# One passage through a crossing: does the electron hop?

## The problem

An electron can sit on either of two neighbouring traps in a model gate oxide. State 1 has the electron on the left trap, state 2 on the right trap. These two states are the **diabatic** states: each keeps its electron in place while the lattice moves. A single lattice coordinate $x$ shifts their energies, and the two energies are equal at $x=0$:

$$E_1(x)=E_*+F_1x,\qquad E_2(x)=E_*+F_2x .$$

Here $F_1$ and $F_2$ are slopes $dE/dx$, so the forces are $-F_1$ and $-F_2$. The states are coupled by a constant, real matrix element $H>0$. The lattice moves classically through the crossing at constant speed, $x=vt$ with $v>0$.

All material parameters are assumed values of the model:

| Quantity | Symbol | Assumed value |
|---|---|---|
| slope of state 1 | $F_1$ | 18 eV/nm |
| slope of state 2 | $F_2$ | −22 eV/nm |
| coupling | $H$ | 20 meV |
| speed at the crossing | $v$ | 300 m/s |

The electron starts on the left trap, long before the crossing.

1. Derive the probability $P$ that it is still on the left trap long after one passage, and evaluate it.
2. Compare the hopping probability $1-P$ with the golden-rule estimate.
3. Find the coupling at which staying and hopping are equally likely.
4. Find $P$ when the speed is doubled.

## Step 1: Reduce the problem to one number

The gap between the diabatic energies is

$$E_1-E_2=(F_1-F_2)vt=\alpha t,\qquad \alpha=(F_1-F_2)v .$$

For the given slopes $\alpha>0$. The mean energy $(E_1+E_2)/2$ multiplies both amplitudes by the same phase, so it can be dropped without changing any probability. The Schrödinger equation becomes

$$i\hbar\,\frac{d}{dt}\begin{pmatrix}c_1\\c_2\end{pmatrix}=\begin{pmatrix}\alpha t/2&H\\H&-\alpha t/2\end{pmatrix}\begin{pmatrix}c_1\\c_2\end{pmatrix}.$$

> **Pause and predict.** The constants are $\hbar$, $\alpha$ and $H$. Which dimensionless combination can the answer depend on?

The product $\hbar\alpha$ has the unit of energy squared, so $H^2/(\hbar\alpha)$ is a pure number. To see it appear, measure time in units of $\sqrt{\hbar/\alpha}$:

$$\tau=t\sqrt{\alpha/\hbar},\qquad g=\frac{H}{\sqrt{\hbar\alpha}},\qquad \kappa=g^2=\frac{H^2}{\hbar\alpha}.$$

With a prime for $d/d\tau$,

$$ic_1'=\tfrac{\tau}{2}c_1+g\,c_2,\qquad ic_2'=g\,c_1-\tfrac{\tau}{2}c_2 .$$

The parameter $\kappa$ alone is left.

## Step 2: Remove the fast phases

Write $c_1=C_1e^{-i\tau^2/4}$ and $c_2=C_2e^{+i\tau^2/4}$. These phases have modulus 1, so $|C_1|^2$ and $|C_2|^2$ are still the populations. The diagonal terms cancel:

$$iC_1'=g\,e^{i\tau^2/2}C_2,\qquad iC_2'=g\,e^{-i\tau^2/2}C_1 .$$

> **Pause and predict.** You want an equation for $C_1$ alone. What do you do with the first equation?

Solve it for $C_2=(i/g)\,e^{-i\tau^2/2}C_1'$ and insert this into the second. The result is

$$C_1''-i\tau C_1'+\kappa C_1=0 .$$

For large $|\tau|$, a slowly varying solution balances the last two terms, which gives $C_1'/C_1\approx-i\kappa/\tau$ and suggests the form $\tau^{-i\kappa}$. That power is singular at $\tau=0$, whereas the solution of the differential equation is smooth there. The next step repairs this by smoothing the power.

## Step 3: Write a solution as an integral

Try

$$C_1(\tau)=\int_\Gamma w^{-i\kappa}K\,dw,\qquad K=e^{i(w-\tau)^2/2}.$$

Differentiating $K$ gives

$$w^{-i\kappa}\left(\frac{\partial^2K}{\partial\tau^2}-i\tau\frac{\partial K}{\partial\tau}+\kappa K\right)=\frac{\partial}{\partial w}\left(i\,w^{1-i\kappa}K\right).$$

The right side is a total derivative. The integral therefore solves the equation if $K$ vanishes strongly enough at both ends of the path $\Gamma$.

> **Pause and predict.** Along which direction in the complex $w$ plane does $K$ turn into a decaying Gaussian?

Put $w=\tau+\rho e^{i\pi/4}$ with real $\rho$. Then $(w-\tau)^2=i\rho^2$ and $K=e^{-\rho^2/2}$. So let $\Gamma$ run from the lower left to the upper right, with both ends in the direction of this slanted line.

The point $w=0$ is a branch point of $w^{-i\kappa}$. Let $\Gamma$ pass **above** it, and let the argument of $w$ vary continuously along $\Gamma$, from $5\pi/4$ at the lower left end to $\pi/4$ at the upper right end. This choice is kept for all $\tau$.

One more fact is needed:

$$\left|w^{-i\kappa}\right|=e^{\kappa\arg w}.$$

A change in the argument of $w$ thus changes the size of the amplitude.

## Step 4: Long before the crossing

For $\tau<0$ the slanted line through $w=\tau$ already passes above the origin, so it can serve as $\Gamma$. The Gaussian is centred at $w=\tau$.

> **Pause and predict.** What is the argument of $w$ at this centre?

It is $\pi$, because the negative real axis lies between the two end arguments. For $\tau\to-\infty$ the power varies little over the width of the Gaussian and can be taken at the centre:

$$|C_1|\to e^{\pi\kappa}\int_{-\infty}^{\infty}e^{-\rho^2/2}\,d\rho=\sqrt{2\pi}\,e^{\pi\kappa}.$$

Does this solution start wholly on the left trap? Substitute $w=\tau+u$, so that $\tau$ stands in the power alone. Differentiation then turns $(\tau+u)^{-i\kappa}$ into $-i\kappa(\tau+u)^{-i\kappa-1}$. Hence $C_1'$ falls off as $1/|\tau|$, and so does $|C_2|=|C_1'|/g$. The right trap is empty at the start, as required.

## Step 5: Long after the crossing

For $\tau>0$ the slanted line through $w=\tau$ passes **below** the origin. The path $\Gamma$ must still pass above it. Place the branch cut along the negative imaginary axis. Then $\Gamma$ can be deformed into three pieces:

- the part of the slanted line to the left of the cut;
- a detour up the left side of the cut, around the origin and down the right side;
- the part of the slanted line to the right of the cut, which contains the centre $w=\tau$.

> **Pause and predict.** Which pieces survive when $\tau\to\infty$?

**The left part.** The line meets the cut at $w=-i\tau$, where $\rho=-\sqrt2\,\tau$. To the left of it lies the far tail of the Gaussian alone, and $|w^{-i\kappa}|$ is bounded. This part tends to zero.

**The detour.** On the cut $w=-iy$ with $y>0$, and

$$|K|=e^{-y\tau}.$$

The factor $|w^{-i\kappa}|$ is at most $e^{3\pi\kappa/2}$, so each side contributes at most $e^{3\pi\kappa/2}/\tau$. The small circle around the origin contributes nothing as its radius shrinks. The detour tends to zero too.

**The right part.** Here the Gaussian has its centre at $w=\tau$, and the argument there is 0. Therefore

$$|C_1|\to\sqrt{2\pi}.$$

## Step 6: Read off the probability

The Hamiltonian is Hermitian, so $|C_1|^2+|C_2|^2$ is conserved. At the start it equals $|C_1(-\infty)|^2$, because the right trap is empty. Dividing by this norm gives

$$P=\left|\frac{C_1(+\infty)}{C_1(-\infty)}\right|^2=e^{-2\pi\kappa}.$$

The argument of $w$ at the centre has dropped from $\pi$ to 0, and this drop produces the exponent.

What if $F_1<F_2$? Then $\alpha$ changes sign. Complex conjugation of the two amplitude equations, together with a change of sign of $c_2$, restores the form solved above. Populations are unaffected by both operations, so the slope difference enters through its magnitude:

$$\boxed{P=\exp\left(-\frac{2\pi H^2}{\hbar v\,|F_1-F_2|}\right)}$$

This is the **Landau–Zener probability** of staying on the initial diabatic state. Its premises are two states, a constant coupling, a gap linear in time, and a passage that starts and ends far from the crossing.

> **Pause and predict.** Is $H$ the smallest distance between the two adiabatic energies, or half of it?

The adiabatic energies are the eigenvalues of the matrix in Step 1, namely $\pm\sqrt{(\alpha t)^2/4+H^2}$. Their distance is smallest at $t=0$, where it is $2H$. So $H$ is half the smallest adiabatic gap. Inserting the full gap in place of $H$ would make the exponent four times too large.

## Step 7: Put in the numbers

**Slope difference.** The slopes have opposite signs, so their magnitudes add:

$|F_1-F_2|$ = 40.0 eV/nm.

**Sweep rate of the gap.** Multiply by the speed. The lengths cancel and an energy per time remains:

$\alpha=v|F_1-F_2|$ = 1.20 × 10¹³ eV/s.

**Energy scale of the passage.** This is the scale against which the coupling is measured:

$\sqrt{\hbar\alpha}$ = 88.9 meV.

> **Pause and predict.** The coupling is 20 meV. Is $\kappa$ above or below 1?

The coupling is smaller than the scale, so $\kappa$ is below 1:

$\kappa=(H/\sqrt{\hbar\alpha})^2$ = 0.0506.

The exponent also contains $2\pi$:

$2\pi\kappa$ = 0.318.

**Result of part 1.** The probability of staying on the left trap is

$P=e^{-2\pi\kappa}$ = **0.727**,

and the probability of hopping to the right trap is

$1-P$ = **0.273**.

Staying is the more likely outcome in this model.

## Step 8: Compare with the golden rule

For a weak coupling the golden rule assigns the hop a rate

$$k(t)=\frac{2\pi}{\hbar}H^2\,\delta(E_1-E_2)=\frac{2\pi}{\hbar}H^2\,\delta(\alpha t).$$

> **Pause and predict.** How do you turn this rate into a probability for one passage?

Integrate over time. Since $\int\delta(\alpha t)\,dt=1/|\alpha|$,

$$P_{\rm GR}=\frac{2\pi H^2}{\hbar v|F_1-F_2|}=2\pi\kappa .$$

The amplitude equations give the same result. To first order in $g$, set $C_1=1$ in the equation for $C_2$:

$$C_2(\infty)=-ig\int_{-\infty}^{\infty}e^{-i\tau^2/2}\,d\tau,\qquad |C_2(\infty)|^2=2\pi g^2 .$$

The Landau–Zener result agrees in this limit, because $1-e^{-2\pi\kappa}\to2\pi\kappa$ as $\kappa\to0$.

**Result of part 2.** For the given data the golden rule predicts a hopping probability of **0.318**, against 0.273 from the full formula. The estimate is too high by a factor of 1.17. The excess arises because the first-order calculation holds the population of the left trap at 1, while the full solution lets it fall.

The two curves for the hopping probability merge at weak coupling and separate as $H$ grows, until the golden rule exceeds 1 while the full formula stays below it. Both are plotted against $H$ at the fixed slope difference $|F_1-F_2|$ = 40.0 eV/nm and speed $v$ = 300 m/s. The vertical line marks the given coupling, where the gap between the curves is already visible.

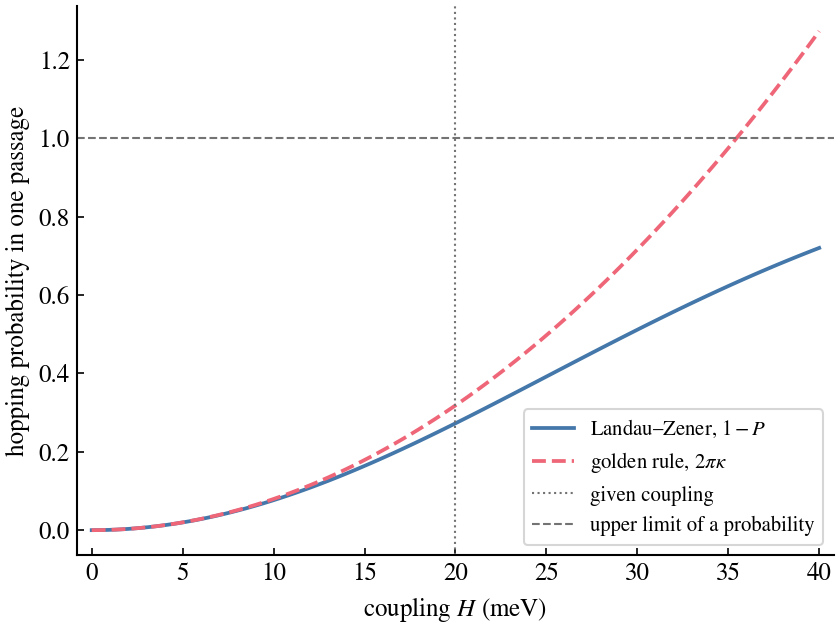

## Step 9: Find the balanced coupling

> **Pause and predict.** Must the coupling rise or fall to bring $P$ down to one half?

It must rise, since $P$ exceeds one half at the given coupling and decreases with $H$. Setting $e^{-2\pi H^2/(\hbar\alpha)}=1/2$ and taking the logarithm gives

$$H_{1/2}=\sqrt{\frac{\ln2}{2\pi}\,\hbar v|F_1-F_2|}.$$

**Result of part 3.** $H_{1/2}$ = **29.5 meV**. The square root has the unit of energy because $\hbar\alpha$ has the unit of energy squared.

## Step 10: Double the speed

> **Pause and predict.** Does a faster lattice help the electron to hop, or does it leave the electron behind?

The speed stands in the denominator of the exponent. Doubling it halves the exponent, so the new probability is the square root of the old one:

$$P(2v)=e^{-\pi\kappa}=\sqrt{P(v)} .$$

**Result of part 4.** $P(2v)$ = **0.853**. The faster passage leaves the electron on the left trap with a higher probability.

## Collected answers

| Question | Answer for the model |
|---|---|
| staying on the left trap | 0.727 |
| hopping to the right trap | 0.273 |
| golden-rule estimate of hopping | 0.318 |
| coupling for equal chances | 29.5 meV |
| staying at doubled speed | 0.853 |

> **Last check for yourself.** Suppose the coupling and the speed are both doubled. What happens to the exponent?

The factor $H^2$ grows fourfold and $v$ twofold, so the exponent doubles. The probability of staying becomes $P^2$, which is 0.529 here.